# Telling thermal loss from states inside the gap

A superconductor should absorb no radiation whose photons carry less than $2\Delta$, the energy needed to break an electron pair. Real films absorb a little all the same. Electrons already excited by heat can take up photons of any energy. Alternatively, the edge of the gap may be smeared, leaving a few electron states inside it. How could an experiment decide which of the two dominates?

The figure shows both losses, calculated for a disordered film with $\Delta = 2.2$ meV, a rough value for niobium titanium nitride. The vertical axis is $\sigma_1/\sigma_n$, the absorption relative to the normal metal in the same electric field. Curves A and C are for a sharp gap at 3.0 K and 4.2 K. Curve B is for zero temperature, with an assumed smearing of 1% of $\Delta$.

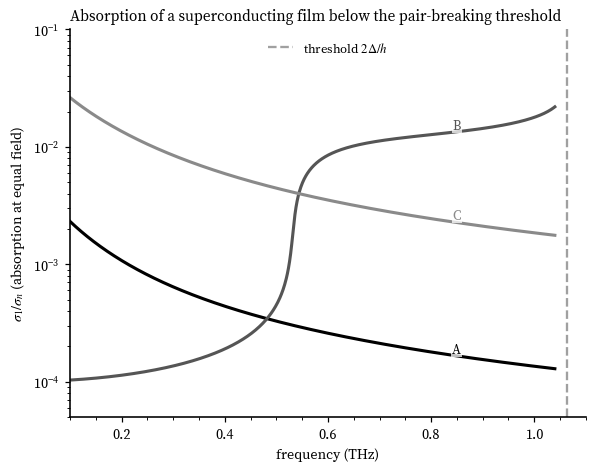

A single reading may decide nothing: where B meets C, the two explanations predict the same absorption. Cooling adds the missing information. From C down to A is slightly more than one decade at every frequency, close to the Boltzmann estimate

$$\exp\left[\frac{\Delta}{k_B}\left(\frac{1}{3.0\ \text{K}}-\frac{1}{4.2\ \text{K}}\right)\right]\approx 11 .$$

Loss from smearing has no such factor, so it should remain when the film is cooled.

The test works only at a well-chosen frequency. Suppose that the film has both kinds of loss and that, roughly, they add. At 0.3 THz, B lies below even the colder thermal curve, so the total still drops about tenfold on cooling, and a smeared film passes for a sharp one. At 0.8 THz the sum is about $0.013+0.0024$ at 4.2 K and $0.013+0.0002$ at 3.0 K. Cooling now removes only about one seventh of the absorption.

What separates the two regions is the steep climb of B, at half the threshold. A broken pair leaves two excitations. If one can occupy a state deep inside the gap, at almost no cost, a photon of energy $\Delta$ is enough to lift the other to the gap edge. With less energy, both must use the sparse states inside. Their density is about 1% of the normal one, and the square of 1% gives the level at which B begins on the left.

The plan is therefore to measure $\sigma_1$ at 4.2 K and 3.0 K, at one frequency on each side of this climb. A tenfold drop at both points to heat. A tenfold drop at the lower frequency with almost none at the upper points to smearing. Loss in the substrate could also survive cooling, so a few more frequencies should be taken at 3.0 K: states inside the gap predict a steep rise near $\Delta/h$, a position fixed by the superconductor itself.